\section*{Thermally activated phonon emission and the terahertz temperature limit}

\subsection*{1. Premises and conventions}

Level 3 is the upper laser subband, level 2 the lower one. Energies are positive, $e$ is the elementary charge, $z$ is the growth axis, and $\varepsilon$ is the in-plane kinetic energy of an electron, counted from the bottom of its own subband.

\begin{enumerate}
\item Both subbands are parabolic with the same mass. Their separation is $E_{32}=h\nu$, the photon energy.
\item LO phonons have the single energy $\hbar\omega_{LO}>E_{32}$. Their modes are taken as empty, so phonons are emitted spontaneously and none are absorbed.
\item Electrons in level 3 follow a Boltzmann distribution at the electron temperature $T_e$. Final states are taken as empty.
\item LO emission is the sole nonradiative path from 3 to 2. There is no return from 2 to 3.
\item An electron leaves level 2 after a mean time $\tau_2$ and enters level 3 of the next, identical period at once. Each period holds the fixed sheet density $n_s=n_3+n_2$.
\item The times $\tau_2$, the linewidth and the optical loss do not depend on $T_e$.
\end{enumerate}

Define the activation energy
\begin{equation}
\Delta=\hbar\omega_{LO}-E_{32}>0 .
\label{eq:delta}
\end{equation}

\subsection*{2. Threshold for phonon emission}

An electron starts in level 3 with kinetic energy $\varepsilon$ and ends in level 2 with $\varepsilon'$. Energy conservation reads
\begin{equation}
E_{32}+\varepsilon=\varepsilon'+\hbar\omega_{LO}
\quad\Rightarrow\quad
\varepsilon'=\varepsilon-\Delta .
\end{equation}
Since $\varepsilon'\ge 0$, the emission rate $W(\varepsilon)$ vanishes for $\varepsilon<\Delta$. An electron at the subband bottom cannot emit; one in the thermal tail can.

\subsection*{3. Average over the subband}

A parabolic two-dimensional subband has a constant density of states, which cancels between numerator and denominator of the average:
\begin{equation}
\frac{1}{\tau_{32}}
=\frac{\int_\Delta^\infty W(\varepsilon)\,e^{-\varepsilon/k_BT_e}\,d\varepsilon}
{\int_0^\infty e^{-\varepsilon/k_BT_e}\,d\varepsilon}
=\frac{1}{k_BT_e}\int_\Delta^\infty W(\varepsilon)\,e^{-\varepsilon/k_BT_e}\,d\varepsilon .
\end{equation}
Substitute $\varepsilon=\Delta+x\,k_BT_e$. The factor $e^{-\Delta/k_BT_e}$ comes out of the integral:
\begin{equation}
\frac{1}{\tau_{32}}=\frac{1}{\tau_{hot}}\,e^{-\Delta/k_BT_e},
\qquad
\frac{1}{\tau_{hot}}=\int_0^\infty W(\Delta+x\,k_BT_e)\,e^{-x}\,dx .
\label{eq:act}
\end{equation}
Thus $1/\tau_{hot}$ is the mean emission rate of those electrons that lie above the threshold. In general it depends on $T_e$ through the argument of $W$. From here on $W$ is taken as constant above threshold; then $1/\tau_{hot}=W$ is independent of $T_e$, and the exponential carries the whole temperature dependence.

\subsection*{4. Populations and inversion}

At threshold the photon density is zero, so stimulated emission drops out of the rate equation:
\begin{equation}
\frac{dn_3}{dt}=\frac{n_2}{\tau_2}-\frac{n_3}{\tau_{32}} .
\end{equation}
In the steady state $n_2/n_3=\tau_2/\tau_{32}$. With $n_3+n_2=n_s$,
\begin{equation}
n_3-n_2=n_s\,\frac{\tau_{32}-\tau_2}{\tau_{32}+\tau_2} .
\label{eq:inv}
\end{equation}
Inversion therefore requires $\tau_{32}>\tau_2$. By \eqref{eq:act} this means $e^{\Delta/k_BT_e}>\tau_2/\tau_{hot}$. If $\tau_2>\tau_{hot}$, inversion ends at
\begin{equation}
T_{inv}=\frac{\Delta}{k_B\ln(\tau_2/\tau_{hot})} .
\label{eq:tinv}
\end{equation}
If $\tau_2\le\tau_{hot}$, the model stays inverted at every finite $T_e$.

\subsection*{5. Peak gain}

Let the optical field be $F_0\cos\omega t$ along $z$, with $\hbar\omega=E_{32}$. The transition has a Lorentzian line of half width at half maximum $\gamma$, in energy, so its normalized density at the peak is $1/(\pi\gamma)$. The resonant part of the coupling has matrix element $eF_0z_{32}/2$. Fermi's golden rule gives the rate per electron
\begin{equation}
w=\frac{2\pi}{\hbar}\left(\frac{eF_0|z_{32}|}{2}\right)^2\frac{1}{\pi\gamma}
=\frac{e^2F_0^2|z_{32}|^2}{2\hbar\gamma} .
\end{equation}
Equal masses put all vertical transitions at the same energy, so the full density difference contributes. For a period of length $L_p$, the net power released per volume is $\hbar\omega\,w\,(n_3-n_2)/L_p$. The intensity is $\tfrac12\varepsilon_0n_rcF_0^2$, with refractive index $n_r$. Their ratio is the gain per length:
\begin{equation}
g=\frac{e^2\omega|z_{32}|^2}{\varepsilon_0n_rc\,\gamma L_p}\,(n_3-n_2) .
\label{eq:gain}
\end{equation}
The mode is taken to lie wholly in the active region, so $g$ is also the modal gain.

\subsection*{6. Spatial overlap}

Write the upper state as
\begin{equation}
\psi_3=\sqrt{s}\,\phi_b+\sqrt{1-s}\,\phi_a,\qquad 0<s\le1 .
\end{equation}
Here $\phi_b$ shares the well of $\psi_2$ and is orthogonal to it. The part $\phi_a$ sits in the adjacent well, where $\psi_2$ is taken to vanish, so $\psi_2(z)\phi_a(z)=0$ for all $z$. For any function $V(z)$,
\begin{equation}
\langle\psi_2|V|\psi_3\rangle=\sqrt{s}\,\langle\psi_2|V|\phi_b\rangle .
\end{equation}
Two choices of $V$ matter.
\begin{itemize}
\item $V=z$ gives $|z_{32}|^2=s\,z_b^2$, where $z_b=|\langle\psi_2|z|\phi_b\rangle|$.
\item $V=e^{-iq_zz}$ is the growth-axis factor of the coupling to a phonon plane wave. Every squared phonon matrix element scales with $s$, hence $1/\tau_{hot}=s/\tau_b$, where $\tau_b$ is the value at $s=1$.
\end{itemize}
The overlap $s$ thus multiplies both the optical strength and the unwanted phonon rate. In what follows $s$ is varied at fixed $E_{32}$, $z_b$, $\tau_b$, $\tau_2$, $\gamma$, $n_s$ and $L_p$.

Insert \eqref{eq:inv} into \eqref{eq:gain}:
\begin{equation}
g(T_e)=s\,G_0\,\frac{u-1}{u+1},\qquad
u=\frac{\tau_{32}}{\tau_2}=\frac{\tau_b}{s\,\tau_2}\,e^{\Delta/k_BT_e},\qquad
G_0=\frac{e^2\omega z_b^2n_s}{\varepsilon_0n_rc\,\gamma L_p} .
\label{eq:gT}
\end{equation}
The fraction $(u-1)/(u+1)=1-2/(u+1)$ rises with $u$, and $u$ falls as $T_e$ rises. Gain therefore falls monotonically with temperature, starting from $sG_0$ at $T_e\to0$.

\subsection*{7. Temperature limit}

Let $\alpha$ be the total optical loss per length, mirrors included, and define the critical overlap $s_c=\alpha/G_0$. If $s\le s_c$, the gain stays below the loss at every $T_e>0$. For $s>s_c$, the condition $g=\alpha$ gives
\begin{equation}
\frac{u-1}{u+1}=\frac{s_c}{s}
\quad\Rightarrow\quad
u=\frac{s+s_c}{s-s_c} .
\label{eq:u}
\end{equation}
This value exceeds 1: lasing needs more than bare inversion. Solving for the temperature,
\begin{equation}
T_{max}=\frac{\Delta}{k_B\ln R(s)},\qquad
R(s)=\frac{\tau_2}{\tau_b}\,\frac{s\,(s+s_c)}{s-s_c},
\qquad R(s)>1 .
\label{eq:tmax}
\end{equation}
For $R(s)\le1$ the gain exceeds the loss at every finite $T_e$, and this model sets no limit. At fixed $R$ the limit is proportional to the activation energy. The overlap enters through the logarithm.

\subsection*{8. Best overlap}

When $R>1$, the highest $T_{max}$ belongs to the smallest $R$. Put $y=s-s_c>0$. Then
\begin{equation}
\frac{s(s+s_c)}{s-s_c}=\frac{(y+s_c)(y+2s_c)}{y}
=y+3s_c+\frac{2s_c^2}{y}\ \ge\ (3+2\sqrt2)\,s_c .
\end{equation}
The last step is the inequality of arithmetic and geometric means for $y$ and $2s_c^2/y$, with equality at $y=\sqrt2\,s_c$. The optimum is
\begin{equation}
s^*=(1+\sqrt2)\,s_c,\qquad
T_{max}^*=\frac{\Delta}{k_B\ln\!\left[(3+2\sqrt2)\,s_c\,\tau_2/\tau_b\right]} .
\label{eq:opt}
\end{equation}
It requires $s^*\le1$, that is $s_c\le\sqrt2-1$, and a logarithm with argument above 1. A larger overlap speeds up phonon emission; a smaller one weakens the optical transition. At the optimum \eqref{eq:u} gives $\tau_{32}=(1+\sqrt2)\,\tau_2$ when the gain meets the loss.

\subsection*{9. Illustration: a model InGaAs/GaAsSb design at 3.5 THz}

The frequency is given. All other inputs are assumed parameters of a model cascade of this kind, so the temperatures below belong to the model:
\begin{itemize}
\item phonon energy $\hbar\omega_{LO}$: 34 meV;
\item hot-electron time at full overlap $\tau_b$: 0.2 ps, and lower-level time $\tau_2$: 1 ps;
\item dipole length $z_b$: 6 nm, and half width $\gamma$: 3 meV;
\item sheet density $n_s$: 3 × 10¹⁰ cm$^{-2}$ per period, and period length $L_p$: 50 nm;
\item refractive index $n_r$: 3.5, and total loss $\alpha$: 30 cm$^{-1}$.
\end{itemize}

\textbf{Activation energy.} The photon energy is 14.5 meV, so \eqref{eq:delta} gives $\Delta$ = 19.5 meV.

\textbf{Overlap.} From \eqref{eq:gT}, $G_0$ = 273 cm$^{-1}$. The critical overlap is $s_c$ = 0.110, and the best overlap is $s^*$ = 0.265. Both conditions attached to \eqref{eq:opt} are met.

\textbf{Lifetime.} At $s^*$ the hot-electron time is $\tau_b/s^*$ = 0.754 ps. Gain meets loss when $\tau_{32}$ has fallen to 2.41 ps.

\textbf{Temperature limit.} Equation \eqref{eq:opt} gives
\begin{center}
$T_{max}^*$ = 195 K.
\end{center}
This is an electron temperature. With full overlap, $s=1$, equation \eqref{eq:tmax} gives 124 K, while \eqref{eq:tinv} puts the loss of inversion at 141 K. Reducing the overlap from 1 to $s^*$ thus raises the model's temperature limit by 70.9 K at the same activation energy.

How much does it cost to miss the best overlap? The plot shows $T_{max}$ from \eqref{eq:tmax} against $s$, at fixed $\Delta$ = 19.5 meV and with the other parameters as listed above. Below $s^*$ the limit drops steeply, while above it the decline is gradual, so too large an overlap costs less than one too small by the same amount.

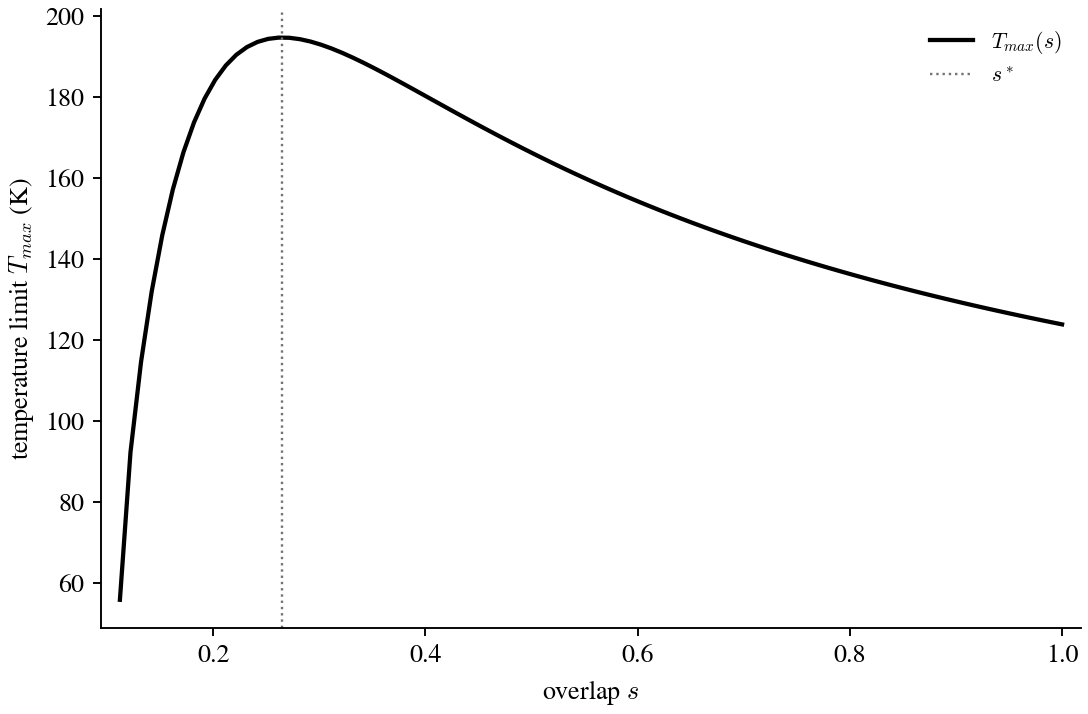

